Harmonic-mean law for the etch rate of GaN in a Cl₂/BCl₃ inductively coupled plasma

PROBLEM

A flat, oxide-free GaN surface is etched in a Cl₂/BCl₃ inductively coupled plasma whose settings are held constant. Gallium and nitrogen atoms share the surface sites, and each kind leaves at its own rate. The following model describes the surface.

1. The number of surface sites per area, Nₛ, is fixed. Each site holds one atom, either Ga or N.
2. Removal is first order: every exposed Ga atom leaves with the probability ν_Ga per unit time, and every exposed N atom with ν_N. Both constants include the action of ions and of chlorine at the chosen settings. Atoms that have left do not return.
3. Each departure exposes one atom of the solid beneath. It is Ga with probability x and N with probability 1 − x, independent of the atom that left. For GaN, x = 1/2.

Fluxes count atoms, whatever molecules carry them away. The total removal flux R counts Ga and N atoms together.

Data:

Removal constant of gallium (assumed): ν_Ga = 30 s⁻¹
Removal constant of nitrogen (assumed): ν_N = 120 s⁻¹
Site density (assumed): Nₛ = 10¹⁵ cm⁻²
Atom density of the solid, Ga and N together (assumed): n = 9 × 10²² cm⁻³
Depth to be etched (given): d = 400 nm

Because the four model parameters are assumed, the numerical results belong to the model.

Find:

(a) the steady removal flux, the etch rate and the composition of the surface;
(b) the time needed for the depth d, and the largest error made by using the steady rate from the start, if the surface is stoichiometric when the plasma is switched on;
(c) the highest etch rate that can be approached by raising ν_N alone;
(d) the etch rate after a recipe change that multiplies one removal constant by 1.5 and leaves the other as it was, for each constant in turn;
(e) the value of ν_Ga that gives an etch rate of 7.5 nm/s with ν_N unchanged.

SOLUTION

Step 1. Derive the law

Let θ be the fraction of sites that hold gallium. Nitrogen holds the fraction 1 − θ. Define the removal flux that each element would have if it filled every site:

k_Ga = Nₛ ν_Ga
k_N = Nₛ ν_N

The actual fluxes are then

J_Ga = k_Ga θ
J_N = k_N (1 − θ)
R = J_Ga + J_N

Exposure of fresh solid supplies gallium to the surface at the rate xR, and etching removes it at the rate J_Ga. The gallium balance is therefore

Nₛ dθ/dt = xR − J_Ga.

In the steady state the left side is zero, so the material leaves in the proportions of the solid:

J_Ga = xR
J_N = (1 − x)R

Insert the first-order fluxes and solve for the two site fractions:

θ = xR/k_Ga
1 − θ = (1 − x)R/k_N

The fractions add up to 1. Adding the two lines and dividing by R gives the harmonic-mean law:

1/R = x/k_Ga + (1 − x)/k_N

R is the harmonic mean of the two full-coverage fluxes, weighted by the composition of the solid.

The same law follows from waiting times. An exposed Ga atom stays for the mean time 1/ν_Ga, and an exposed N atom for 1/ν_N. The mean stay of an atom on a site is

τ = x/ν_Ga + (1 − x)/ν_N,

and Nₛ sites release R = Nₛ/τ atoms per area and time. Times add, which is why the reciprocals of the fluxes add.

Step 2. Steady flux, etch rate and surface composition: part (a)

The full-coverage fluxes are

k_Ga = (10¹⁵ cm⁻²)(30 s⁻¹) = 3.00 × 10¹⁶ cm⁻² s⁻¹
k_N = (10¹⁵ cm⁻²)(120 s⁻¹) = 1.20 × 10¹⁷ cm⁻² s⁻¹

The two terms of the law are

x/k_Ga = 1.67 × 10⁻¹⁷ cm² s
(1 − x)/k_N = 4.17 × 10⁻¹⁸ cm² s

Their sum is 1/R = 2.08 × 10⁻¹⁷ cm² s, so

R = 4.80 × 10¹⁶ cm⁻² s⁻¹.

A layer of thickness h contains nh atoms per area. The etch rate, as depth per time, is therefore

v = R/n = (4.80 × 10¹⁶ cm⁻² s⁻¹)/(9 × 10²² cm⁻³) = 5.33 nm/s.

The gallium fraction of the surface is

θ = xR/k_Ga = 0.800,

and nitrogen holds the remaining 0.200. The surface is richer in gallium than the solid, although the material that leaves has the composition of the solid. The slower element accumulates until its larger coverage makes up for its smaller removal constant.

The waiting times show the same division. The mean stay is τ = 20.8 ms, to which gallium contributes 16.7 ms and nitrogen 4.17 ms.

Step 3. Etch time and start-up error: part (b)

At the steady rate, the depth d takes

t_d = d/v = (400 nm)/(5.33 nm/s) = 75 s.

To bound the error of this time, solve the gallium balance for the start-up. Division by Nₛ and insertion of the fluxes give

dθ/dt = xν_N − λθ, with λ = (1 − x)ν_Ga + xν_N.

The surface starts with θ = x. The solution is

θ(t) = θₛ + (x − θₛ) exp(−λt), with θₛ = xν_N/λ.

Here θₛ is the steady value found in Step 2. The relaxation time is

1/λ = 13.3 ms.

At the start, the flux is the arithmetic mean of the full-coverage fluxes:

R(0) = xk_Ga + (1 − x)k_N = 7.50 × 10¹⁶ cm⁻² s⁻¹

It exceeds the steady flux by

R(0) − R = Nₛ x(1 − x)(ν_N − ν_Ga)²/λ.

This excess decays as exp(−λt). Integration over time and division by n give the etched depth

h(t) = vt + Δ[1 − exp(−λt)], with Δ = Nₛ x(1 − x)(ν_N − ν_Ga)²/(nλ²).

With the data,

Δ = 0.0400 nm.

The bracket lies between 0 and 1, so the true depth exceeds vt by at most Δ. The time t_d is therefore too long by at most

Δ/v = (0.0400 nm)/(5.33 nm/s) = 7.50 ms.

This is less than one thousandth of t_d, so the steady rate serves for the timing of this etch.

Step 4. The ceiling set by gallium: part (c)

The steady balance gives R = θk_Ga/x. Since θ cannot exceed 1,

R ≤ k_Ga/x.

Raising ν_N without limit removes the nitrogen term from the law, and R approaches this bound. The corresponding etch rate is

v_max = k_Ga/(xn) = (3.00 × 10¹⁶ cm⁻² s⁻¹)/[(1/2)(9 × 10²² cm⁻³)] = 6.67 nm/s.

The present rate is the fraction v/v_max = θ = 0.800 of the ceiling.

The same argument for nitrogen gives R ≤ k_N/(1 − x). For a general composition, the lower ceiling belongs to the element with the smaller ratio of full-coverage flux to atomic fraction. At x = 1/2 this is the element with the smaller removal constant, which is gallium in these data.

Step 5. Compare two recipe changes: part (d)

First consider a small change. Differentiating the law at constant k_N gives

d ln R/d ln k_Ga = xR/k_Ga = θ.

In the same way, d ln R/d ln k_N = 1 − θ. The steady coverage of an element is thus the relative gain in etch rate per relative gain in its removal constant. Here a small increase of ν_Ga acts θ/(1 − θ) = 4 times as strongly as an equal relative increase of ν_N.

For the stated factor of 1.5, use the full law.

Nitrogen constant raised:
1/R = x/k_Ga + (1 − x)/(1.5 k_N) = 1.94 × 10⁻¹⁷ cm² s
v = 5.71 nm/s, a gain of 7.14 %

Gallium constant raised:
1/R = x/(1.5 k_Ga) + (1 − x)/k_N = 1.53 × 10⁻¹⁷ cm² s
v = 7.27 nm/s, a gain of 36.4 %

The change that helps gallium leave gives the larger gain.

Step 6. Reach the target rate: part (e)

The target of 7.5 nm/s lies above the ceiling of 6.67 nm/s from Step 4. No increase of ν_N alone can reach it. The target corresponds to the flux

R_T = n v_T = (9 × 10²² cm⁻³)(7.50 × 10⁻⁷ cm/s) = 6.75 × 10¹⁶ cm⁻² s⁻¹.

This is below the nitrogen ceiling k_N/(1 − x) = 2.40 × 10¹⁷ cm⁻² s⁻¹, so a solution with unchanged ν_N exists. Solve the law for the gallium flux:

k_Ga,new = x/[1/R_T − (1 − x)/k_N] = 4.70 × 10¹⁶ cm⁻² s⁻¹

Division by Nₛ gives the required removal constant:

ν_Ga,new = 47.0 s⁻¹

The gallium constant must rise by the factor 1.57.

The plot below shows the steady etch rate when one removal constant is multiplied by a factor and the other keeps its original value, ν_Ga = 30 s⁻¹ or ν_N = 120 s⁻¹. With ν_N raised, the rate levels off below the ceiling of 6.67 nm/s and never reaches the target. With ν_Ga raised, it crosses the target line at the factor 1.57 and continues to climb.

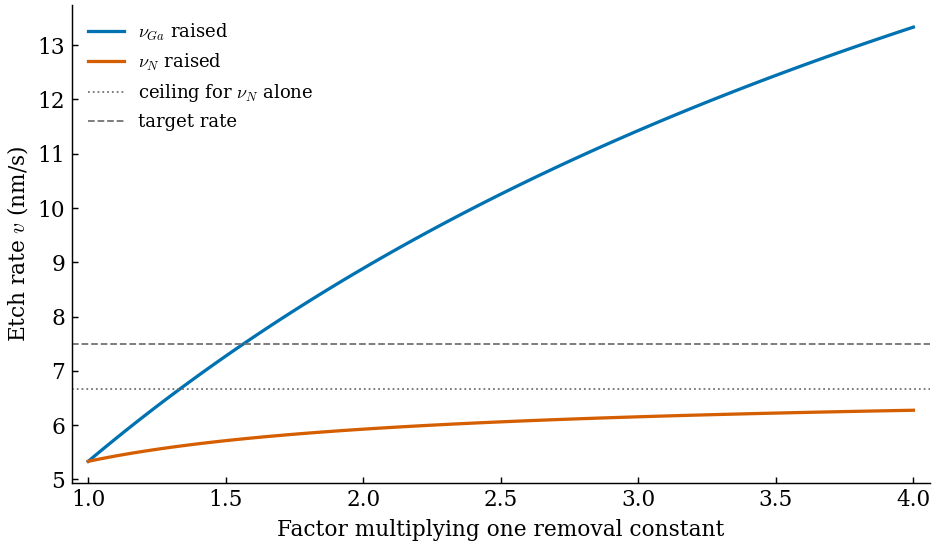

RESULTS

(a) R = 4.80 × 10¹⁶ cm⁻² s⁻¹, v = 5.33 nm/s, and gallium holds the fraction 0.800 of the sites.
(b) The etch takes 75 s. The start-up shortens this by at most 7.50 ms.
(c) Raising ν_N alone can bring the rate towards 6.67 nm/s.
(d) The rate becomes 5.71 nm/s with the nitrogen constant raised, and 7.27 nm/s with the gallium constant raised.
(e) The target requires ν_Ga = 47.0 s⁻¹.